# Edge slope of a grating exposed through a range of focus

An equal line-space grating of pitch $p$ is imaged by its coherent diffraction orders $0$ and $\pm1$. The dose of one exposure is spread evenly over defocus from $-Z$ to $Z$. The intensity at the line edge is then $1/4$ of the clear-field intensity, and the normalized image log-slope (NILS) is

$$
\mathrm{NILS}=8\,\frac{\sin q}{q},\qquad 
q=\frac{2\pi Z}{\lambda}\left[n-\sqrt{n^2-\frac{\lambda^2}{p^2}}\right].
$$

Two derivations follow. The first builds the whole image from Fourier coefficients and averages it. The second uses the field and its gradient at the edge alone, and obtains the average from the two ends of the focus range.

## Conventions and common premises

- All lengths are at wafer scale. The lines run along $y$, and a bright space of width $p/2$ is centred on $x=0$. The edge studied is at $x=p/4$.
- The mask is thin, with amplitude transmission $t(x)=1$ in the spaces and $0$ in the lines.
- Illumination is a single plane wave on the axis, with its electric field along $y$. The fields of all orders are then parallel and add as scalars.
- The pupil is free of aberrations. It passes orders $0$ and $\pm1$ with equal transmission and blocks orders $\pm3$ and beyond, so $\lambda/p<\mathrm{NA}<3\lambda/p$, with $\mathrm{NA}<n$.
- $\lambda$ is the vacuum wavelength and $n$ the real refractive index of the image medium. Defocus $z$ is measured in that medium, with $z=0$ at best focus.
- The time factor is $e^{-i\omega t}$ and light travels towards $+z$. A clear mask gives the field $e^{i\beta_0z}$, of intensity 1.
- Intensities from different focus positions add, with equal weight $dz/(2Z)$. An overbar marks this average.

The feature width in the NILS is $p/2$, and the slope is counted positive when intensity falls from the space into the line:

$$
\mathrm{NILS}=-\frac p2\,\frac{1}{\bar I}\frac{d\bar I}{dx}\bigg|_{x=p/4}.
$$

A plane wave with transverse wavenumber $2\pi m/p$ has the axial wavenumber

$$
\beta_m=\sqrt{\left(\frac{2\pi n}{\lambda}\right)^2-\left(\frac{2\pi m}{p}\right)^2}.
$$

Define $\kappa=\beta_0-\beta_1$. Substituting $m=0$ and $m=1$ gives

$$
\kappa=\frac{2\pi}{\lambda}\left[n-\sqrt{n^2-\frac{\lambda^2}{p^2}}\right],\qquad q=\kappa Z.
$$

## Derivation 1: average the complete image

**Step 1: order amplitudes.** The Fourier coefficients of the mask are

$$
a_m=\frac1p\int_{-p/4}^{p/4}e^{-2\pi imx/p}\,dx .
$$

Hence $a_0=1/2$ and, for $m\ne0$, $a_m=\sin(\pi m/2)/(\pi m)$. This gives $a_{\pm1}=1/\pi$ and $a_{\pm2}=0$.

**Step 2: field at defocus $z$.** Each order acquires its own axial phase. The two first orders have the same $\beta_1$ and combine into a cosine:

$$
E(x,z)=e^{i\beta_0z}\left[\frac12+\frac2\pi\cos\!\left(\frac{2\pi x}{p}\right)e^{-i\kappa z}\right].
$$

**Step 3: intensity at defocus $z$.** The common phase drops out of $|E|^2$:

$$
I(x,z)=\frac14+\frac2\pi\cos\!\left(\frac{2\pi x}{p}\right)\cos(\kappa z)
+\frac4{\pi^2}\cos^2\!\left(\frac{2\pi x}{p}\right).
$$

Defocus enters through the middle term, which is the interference between the zero order and the first orders. The last term comes from the first orders alone, whose mutual phase does not change with $z$.

**Step 4: focus average.** The required integral is

$$
\frac1{2Z}\int_{-Z}^{Z}\cos(\kappa z)\,dz=\frac{\sin(\kappa Z)}{\kappa Z}=\frac{\sin q}{q}.
$$

The averaged image is therefore

$$
\bar I(x)=\frac14+\frac2\pi\frac{\sin q}{q}\cos\!\left(\frac{2\pi x}{p}\right)
+\frac4{\pi^2}\cos^2\!\left(\frac{2\pi x}{p}\right).
$$

**Step 5: edge value and slope.** At $x=p/4$ the cosine is zero, so $\bar I=1/4$. The derivative of the squared cosine contains a factor $\cos(2\pi x/p)$ and vanishes there too. The middle term gives

$$
\frac{d\bar I}{dx}\bigg|_{p/4}=-\frac2\pi\cdot\frac{2\pi}{p}\,\frac{\sin q}{q}
=-\frac4p\,\frac{\sin q}{q}.
$$

Inserting both values in the definition,

$$
\mathrm{NILS}=\frac p2\cdot4\cdot\frac4p\,\frac{\sin q}{q}=8\,\frac{\sin q}{q}.
$$

## Derivation 2: edge symmetry and end values

This route needs two quantities at the edge: the field $U(z)=E(p/4,z)$ and its gradient $G(z)=\partial_xE(p/4,z)$.

**Step 1: edge field from symmetry.** Reflection about the edge exchanges lines and spaces. Away from the edges themselves,

$$
t(p/4+s)+t(p/4-s)=1 .
$$

Imaging is linear in the mask amplitude, shift-invariant and mirror-symmetric. The image fields therefore add up to the clear field:

$$
E(p/4+s,z)+E(p/4-s,z)=e^{i\beta_0z}.
$$

Setting $s=0$ gives $U=\tfrac12e^{i\beta_0z}$. The edge intensity is $|U|^2=1/4$ at every defocus, and so is its average.

**Step 2: edge gradient from the mask steps.** The mask transmission rises at $-p/4$ and falls at $p/4$ in every period, so

$$
\frac{dt}{dx}=\sum_m\left[\delta\!\left(x+\frac p4-mp\right)-\delta\!\left(x-\frac p4-mp\right)\right].
$$

The first harmonic of a unit comb centred on $x_0$ is $(2/p)\cos[2\pi(x-x_0)/p]$. The means of the two combs cancel, and so do their second harmonics, because the combs are displaced by $p/2$. The pupil blocks the third and higher harmonics. At best focus the gradient at the edge is thus

$$
G(0)=\frac2p\left[\cos\pi-\cos0\right]=-\frac4p .
$$

**Step 3: equation for the slope.** The gradient contains the first harmonic alone, so $G'=i\beta_1G$, where a prime means $d/dz$. The edge field obeys $U'=i\beta_0U$. For the product $F=U^*G$ these give

$$
F'=-i\kappa F,\qquad F(0)=-\frac2p,\qquad \frac{\partial I}{\partial x}\bigg|_{p/4}=2\,\mathrm{Re}\,F .
$$

**Step 4: average from the end planes.** Integrating the equation for $F$ from $-Z$ to $Z$ yields

$$
\int_{-Z}^{Z}F\,dz=\frac i\kappa\left[F(Z)-F(-Z)\right].
$$

Since $F(0)$ is real, $F(-z)^*$ obeys the same equation with the same starting value as $F(z)$. Hence $F(-Z)=F(Z)^*$, and the bracket equals $2i\,\mathrm{Im}\,F(Z)$. The averaged slope becomes

$$
\frac{d\bar I}{dx}\bigg|_{p/4}=\frac1{2Z}\,2\,\mathrm{Re}\int_{-Z}^{Z}F\,dz
=-\frac{2}{\kappa Z}\,\mathrm{Im}\,F(Z).
$$

The solution $F(Z)=-(2/p)e^{-i\kappa Z}$ has imaginary part $(2/p)\sin(\kappa Z)$. Therefore

$$
\frac{d\bar I}{dx}\bigg|_{p/4}=-\frac4p\,\frac{\sin q}{q}.
$$

With $\bar I=1/4$ the definition again gives $\mathrm{NILS}=8\sin q/q$.

## Worked case: i-line multiple-focus exposure

Take a pitch of 800 nm and $Z$ = 500 nm. The model uses an assumed vacuum wavelength of 365 nm for the i-line, an assumed image-medium index of 1 and an assumed numerical aperture of 0.6.

The first orders need an aperture of 0.456, and the third orders would need 1.37. The assumed aperture lies between these values, so the premise about the orders is met.

The phase parameter is $q$ = 0.948 rad, and $\sin q/q$ = 0.857. The focus-averaged NILS is 6.85. Its limit for $Z\to0$ is 8, while a single exposure at the end plane $z=Z$ has $8\cos q$ = 4.67.

The same model at three half-ranges gives:

| $Z$ (nm) | $q$ (rad) | Averaged NILS | NILS at $z=Z$ alone |
|---:|---:|---:|---:|
| 250 | 0.474 | 7.70 | 7.12 |
| 500 | 0.948 | 6.85 | 4.67 |
| 750 | 1.42 | 5.56 | 1.19 |

In each row the average exceeds the end-plane value. The reason is that $\cos u$ decreases on $0\le u\le\pi$, so its mean over $0\le u\le q$ is larger than $\cos q$ when $0<q\le\pi$. For the same reason the mean falls as $q$ grows in this interval.

A NILS requirement can thus be turned into a focus range. For a required NILS of 6, solving $8\sin q/q$ = 6 in $0<q<\pi$ gives $q$ = 1.28 rad. Since $q$ is proportional to $Z$, the half-range is 673 nm.

The averaged edge slope first vanishes at $q=\pi$, which is $Z$ = 1660 nm here. For $\pi<q<2\pi$ the signed NILS is negative: at the edge, intensity rises from the space into the line.

The focus-averaged NILS lies above that of a single exposure at the end plane $z=Z$ throughout the plotted span of half-ranges $Z$, with the pitch fixed at 800 nm, the wavelength at 365 nm and the index at 1. The average falls to the required value of 6 at $Z$ = 673 nm. It reaches zero only at twice the half-range at which the end-plane value does.

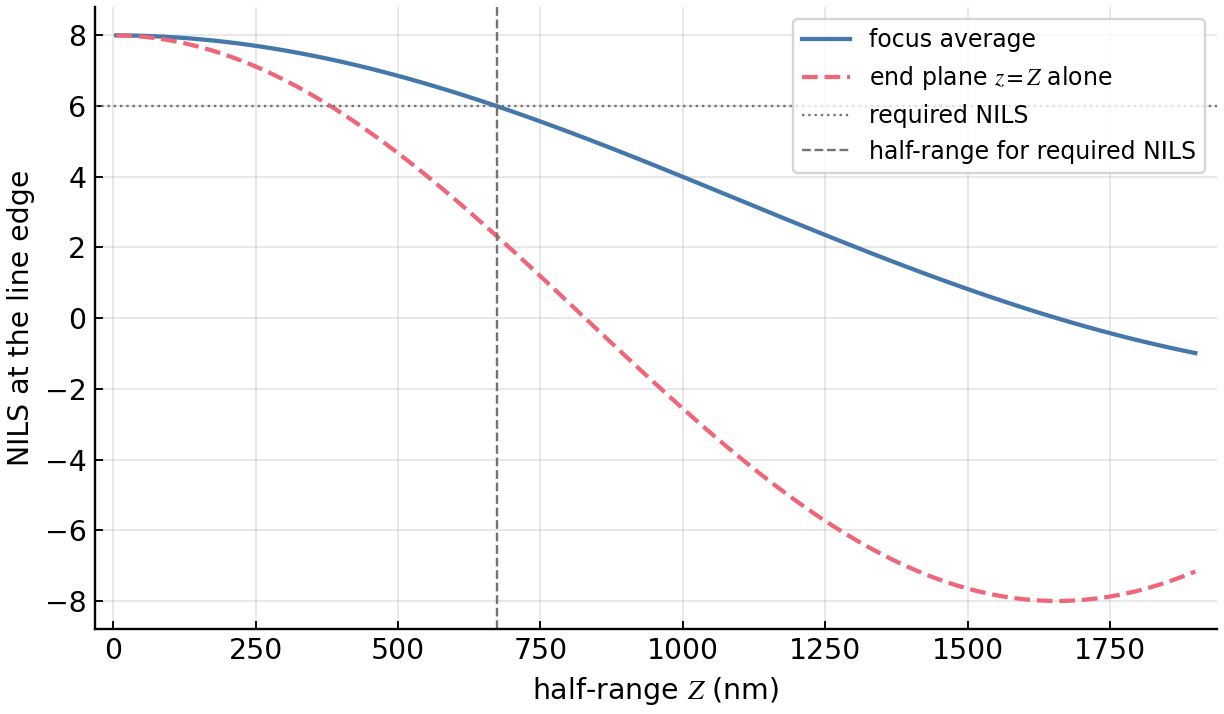

## What each route assumes

Both routes use the common premises listed at the start, including the equal line and space widths and the even focus weight.

**Derivation 1** also uses:

- the explicit Fourier amplitudes $a_0=1/2$, $a_{\pm1}=1/\pi$ and $a_{\pm2}=0$;
- the complete image intensity at each $x$ and $z$, which it averages before taking the edge slope.

**Derivation 2** also uses:

- the exchange of lines and spaces by reflection about an edge, together with the mirror symmetry and shift invariance of the imaging;
- a field gradient that contains one harmonic, so that a single axial wavenumber $\beta_1$ governs it;
- a real $F(0)$ and a focus range symmetric about best focus, which link the two end values.

The edge intensity in Derivation 2 follows from symmetry before any first-order amplitude or focus weight is introduced. It therefore stays at $1/4$ for any normalized focus weight under the remaining premises. The factor $\sin q/q$ in the slope follows from the even weight from $-Z$ to $Z$.